# When does a grain-boundary groove pierce a thin seed film?

**Student:** I want the time for a groove to cut through a metal seed of thickness $h$. Surface atoms diffuse, so I would write depth $\sim\sqrt{Dt}$ and be done.

**Lecturer:** That treats the depth as the distance one atom wanders. The groove deepens because many atoms move down a gradient of chemical potential, and that gradient depends on the surface shape. Let us fix the premises.

- The film rests on a flat, inert substrate at $y=-h$. Its free surface is $y(x,t)$, uniform along the third direction, with $y(x,0)=0$.
- One vertical grain boundary lies at $x=0$, with no other boundary near enough to matter. The groove is symmetric in $x$.
- Atoms move by surface diffusion alone. The surface energy $\gamma$, boundary energy $\gamma_{gb}$ and surface diffusion coefficient $D_s$ are constants, and $\gamma$ is isotropic.
- Slopes are small: $y_x^2$ is dropped against 1. Subscripts $x$ and $t$ denote derivatives.
- The groove root is in local equilibrium at all $t>0$.

## The driving force and the root slope

**Student:** Where does the chemical potential come from? I don't want curvature pulled out of a hat.

**Lecturer:** From the energy. Per unit length along the boundary, and up to a constant,

$$F=\int_{-\infty}^{\infty}\gamma\left(1+\tfrac12 y_x^2\right)dx+\gamma_{gb}\,y(0,t).$$

The first term is the surface energy to second order in slope. The second is there because the boundary gets shorter as its upper end sinks. Vary $y$ by a localized $\delta y$ and integrate by parts on each side of the root. With $m=y_x(0^+,t)$, and $y_x(0^-,t)=-m$ by symmetry,

$$\delta F=-\int\gamma\,y_{xx}\,\delta y\,dx+\left(\gamma_{gb}-2\gamma m\right)\delta y(0),$$

where the integral runs over both open half-lines. Adding $\delta y\,dx$ of volume adds $\delta y\,dx/\Omega$ atoms, with $\Omega$ the atomic volume. The chemical potential relative to a flat surface is therefore

$$\mu=-\gamma\Omega\,y_{xx}.$$

Local equilibrium at the root makes the other bracket vanish:

$$m=\frac{\gamma_{gb}}{2\gamma}.$$

**Student:** So the slope at the root is frozen while the groove grows?

**Lecturer:** Yes, since both energies are constants. The groove must deepen and widen together.

## The evolution equation

**Lecturer:** Let $\nu$ be the number of mobile surface atoms per area. The Nernst–Einstein relation gives them a drift velocity $-(D_s/k_BT)\,\mu_x$, so the number crossing a unit length of line per time is

$$J=-\frac{D_s\nu}{k_BT}\,\mu_x=\frac{D_s\gamma\Omega\nu}{k_BT}\,y_{xxx}.$$

Arc length has been replaced by $x$, which changes terms of relative order $y_x^2$. Conservation of volume reads $y_t=-\Omega J_x$, hence

$$y_t=-B\,y_{xxxx},\qquad B=\frac{D_s\gamma\Omega^2\nu}{k_BT}.$$

**Student:** Why $\Omega^2$? One atom, one volume.

**Lecturer:** One factor converts $\gamma y_{xx}$, an energy per volume, into an energy per atom. The other converts an atom flux into a volume flux. The units confirm it: $B$ is a length to the fourth power per time.

**Student:** A fourth-order equation needs two conditions at the root. You have given me one slope.

**Lecturer:** The other is zero flux. Symmetry gives $J(0^+)=-J(0^-)$. The boundary neither supplies nor removes atoms, so $J(0^+)=J(0^-)$ as well. Both hold together when $J(0^+)=0$. On $x>0$ the problem is

$$y(x,0)=0,\quad y_x(0,t)=m,\quad y_{xxx}(0,t)=0,$$

with $y$ and its derivatives vanishing as $x\to\infty$.

## Solving it

**Lecturer:** Define the cosine transform $\hat y(k,t)=\int_0^\infty y\cos kx\,dx$. Four integrations by parts give

$$\int_0^\infty y_{xxxx}\cos kx\,dx=-y_{xxx}(0,t)+k^2y_x(0,t)+k^4\hat y.$$

The two boundary values that appear are the two we know. Thus

$$\hat y_t=-Bk^4\hat y-Bmk^2,\qquad \hat y(k,0)=0,$$

and this linear equation has the solution

$$\hat y=-\frac{m}{k^2}\left(1-e^{-Bk^4t}\right).$$

Invert with $y=(2/\pi)\int_0^\infty\hat y\cos kx\,dk$, and set $\ell=(Bt)^{1/4}$ and $u=k\ell$:

$$y(x,t)=-\frac{2m\ell}{\pi}\int_0^\infty\frac{1-e^{-u^4}}{u^2}\cos\frac{ux}{\ell}\,du.$$

**Student:** I object. Every cosine has zero slope at $x=0$, yet you claim the sum has slope $m$.

**Lecturer:** The integral may be differentiated term by term for $x>0$, and the limit $x\to0^+$ is taken afterwards. With $\int_0^\infty\sin(kx)/k\,dk=\pi/2$ for $x>0$,

$$y_x=m-\frac{2m}{\pi}\int_0^\infty e^{-Bk^4t}\,\frac{\sin kx}{k}\,dk.$$

The remaining integral tends to zero as $x\to0^+$, so the slope there is $m$. Two more derivatives give

$$y_{xxx}=\frac{2m}{\pi}\int_0^\infty k\,e^{-Bk^4t}\sin kx\,dk,$$

which vanishes at the root. One further derivative gives

$$y_{xxxx}=\frac{2m}{\pi}\int_0^\infty k^2e^{-Bk^4t}\cos kx\,dk,$$

while differentiating the profile in time gives $-B$ times the same integral expression. The equation is satisfied.

**Student:** And far away?

**Lecturer:** The function $(1-e^{-u^4})/u^2$ is smooth and even, and it and all its derivatives are integrable. Repeated integration by parts in $u$ then shows that $y$ falls faster than any power of $\ell/x$. At fixed $x$, the factor $\ell$ also takes $y$ to zero as $t\to0$.

## The depth of the root

**Student:** How do you know the film is pierced at the root, and not somewhere beside it?

**Lecturer:** In the profile, $(1-e^{-u^4})/u^2$ is positive for $u>0$, and the cosine is at most 1. The integral is therefore largest at $x=0$, which makes the root the deepest point. Its depth below the original surface is

$$d(t)=\frac{2m\ell}{\pi}\int_0^\infty\frac{1-e^{-u^4}}{u^2}\,du.$$

Integrate by parts. The boundary term $-(1-e^{-u^4})/u$ vanishes at both ends, leaving

$$\int_0^\infty4u^2e^{-u^4}du=\int_0^\infty s^{-1/4}e^{-s}ds=\Gamma\!\left(\tfrac34\right),\qquad s=u^4.$$

So

$$d(t)=a\,m\,(Bt)^{1/4},\qquad a=\frac{2\,\Gamma(3/4)}{\pi}.$$

Numerically, $a$ = 0.7801.

**Student:** I would trust that coefficient more if it came out of a second route.

**Lecturer:** Transform in time instead. With $Y(x,p)=\int_0^\infty e^{-pt}y\,dt$ we have

$$pY=-BY_{xxxx},\quad Y_x(0,p)=m/p,\quad Y_{xxx}(0,p)=0.$$

Put $b=(p/4B)^{1/4}$. The decaying solution is

$$Y=\frac{m}{2bp}\,e^{-bx}\left(\sin bx-\cos bx\right).$$

Four derivatives multiply it by $-4b^4=-p/B$, as required, and both root conditions hold. At the root,

$$Y(0,p)=-\frac{m}{2bp}=-\frac{mB^{1/4}}{\sqrt2\,p^{5/4}}.$$

The transform of $t^{1/4}$ is $\Gamma(5/4)\,p^{-5/4}$, so this route gives $a=1/[\sqrt2\,\Gamma(5/4)]$. The relations $\Gamma(5/4)=\Gamma(1/4)/4$ and $\Gamma(1/4)\Gamma(3/4)=\pi\sqrt2$ turn that into $2\Gamma(3/4)/\pi$. The two routes agree.

**Student:** Suppose I scan the surface and measure from the top of the groove's shoulder down to the root. May I put that depth into your formula?

**Lecturer:** No. Volume is conserved:

$$\frac{d}{dt}\int_0^\infty y\,dx=-B\left[y_{xxx}\right]_0^\infty=0.$$

The integral starts at zero and stays there. Since $y$ is negative near the root, it must be positive elsewhere, so there is a raised shoulder. The shoulder-to-root height exceeds $d$. Piercing requires the root to travel from the original surface to the substrate, so the condition is $d=h$.

## Breakthrough

**Lecturer:** Setting $d(t_b)=h$ gives

$$\boxed{t_b=\frac1B\left(\frac{h}{a\,m}\right)^4}$$

Substituting $B$ and $m$ shows every parameter:

$$t_b=\frac{16\,k_BT\,\gamma^3h^4}{a^4D_s\Omega^2\nu\,\gamma_{gb}^4}.$$

**Student:** That has $\gamma^3$ upstairs. Surface energy drives the diffusion, so raising it should pierce the film sooner.

**Lecturer:** It does raise $B$ in proportion to $\gamma$. But it also lowers the root slope as $1/\gamma$, and the slope enters as its inverse fourth power. The product is $\gamma^3$: with the other parameters fixed, a larger surface energy delays breakthrough.

**Student:** And if I double the thickness?

**Lecturer:** The time grows by a factor of 16. Conversely, the root reaches half the film thickness at $t_b/16$, and the second half of the thickness takes the other $15/16$ of the time.

**Student:** Does the substrate slow the groove as it gets close?

**Lecturer:** Not under these premises. The evolution equation involves the free surface alone, and the inert substrate enters when the root touches it. The calculation ends at that contact, because a new edge between metal, substrate and surroundings then needs its own conditions.

## One numerical illustration

**Student:** Give me a number for a 15 nm seed at 250 °C.

**Lecturer:** Take a model metal seed at that thickness and temperature, with these assumed parameters:

| Quantity | Assumed value |
|---|---|
| $D_s$ at this temperature | 10⁻¹³ m²/s |
| $\gamma$ | 1.2 J/m² |
| $\gamma_{gb}$ | 0.4 J/m² |
| $\Omega$ | 0.017 nm³ |
| $\nu$ | 15 nm⁻² |

Adding 273.15 K to the Celsius value gives the absolute temperature $T$ = 523.15 K. The root slope is $m=\gamma_{gb}/(2\gamma)$ = 0.167, so at the root the dropped quantity $y_x^2$ equals 0.0278. The mobility coefficient is $B$ = 7.20 × 10⁴ nm⁴/s.

**Student:** Then I can finish it. The length $h/(am)$ is 115 nm. Its fourth power divided by $B$ gives $t_b$ = 2460 s, or 41.0 min. But that length is far more than the film thickness. Is something wrong?

**Lecturer:** No. It is $\ell=(Bt_b)^{1/4}$, the lateral scale of the groove at breakthrough. It exceeds $h$ by the factor $1/(am)$ = 7.69, because a shallow root slope needs a wide groove to reach a given depth. It also says what "isolated boundary" means here: neighbouring boundaries must lie many times 115 nm away.

You can see the groove deepen and widen together: its root sinks from half the film thickness at $t_b/16$ to the substrate at $t_b$, while the raised shoulder moves outward. The curves show the right half of the symmetric profile $y(x,t)$ at these two times, with $h$ = 15 nm, $m$ = 0.167 and $B$ = 7.20 × 10⁴ nm⁴/s held fixed. The vertical scale is stretched, so the slopes look much steeper than they are.

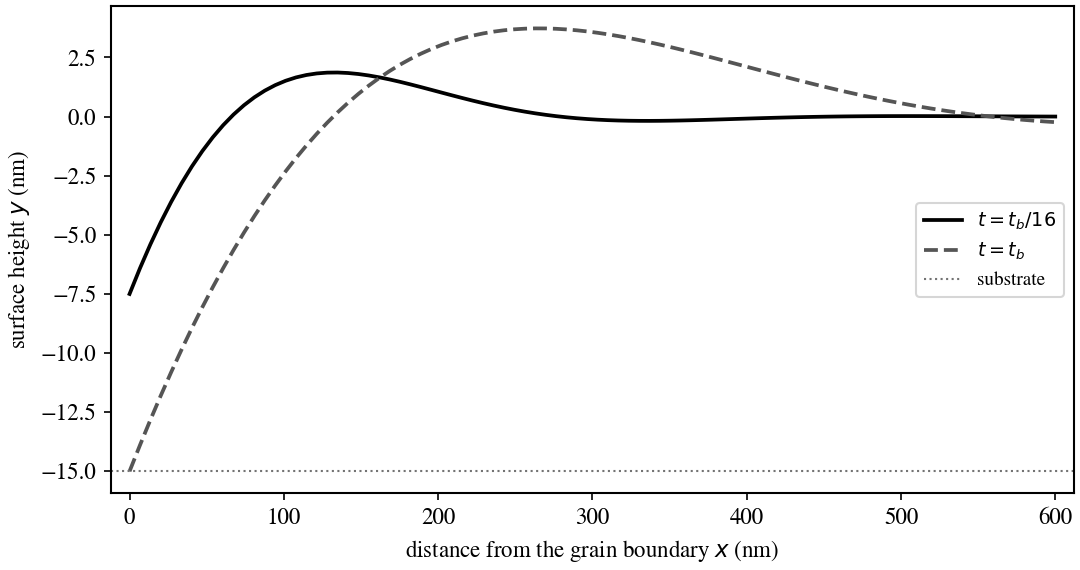

**Student:** So if the grains are as narrow as the film is thick, I cannot quote this time.

**Lecturer:** Correct, because that geometry violates a premise of the derivation. For the isolated groove in this model seed, the breakthrough time is 2460 s.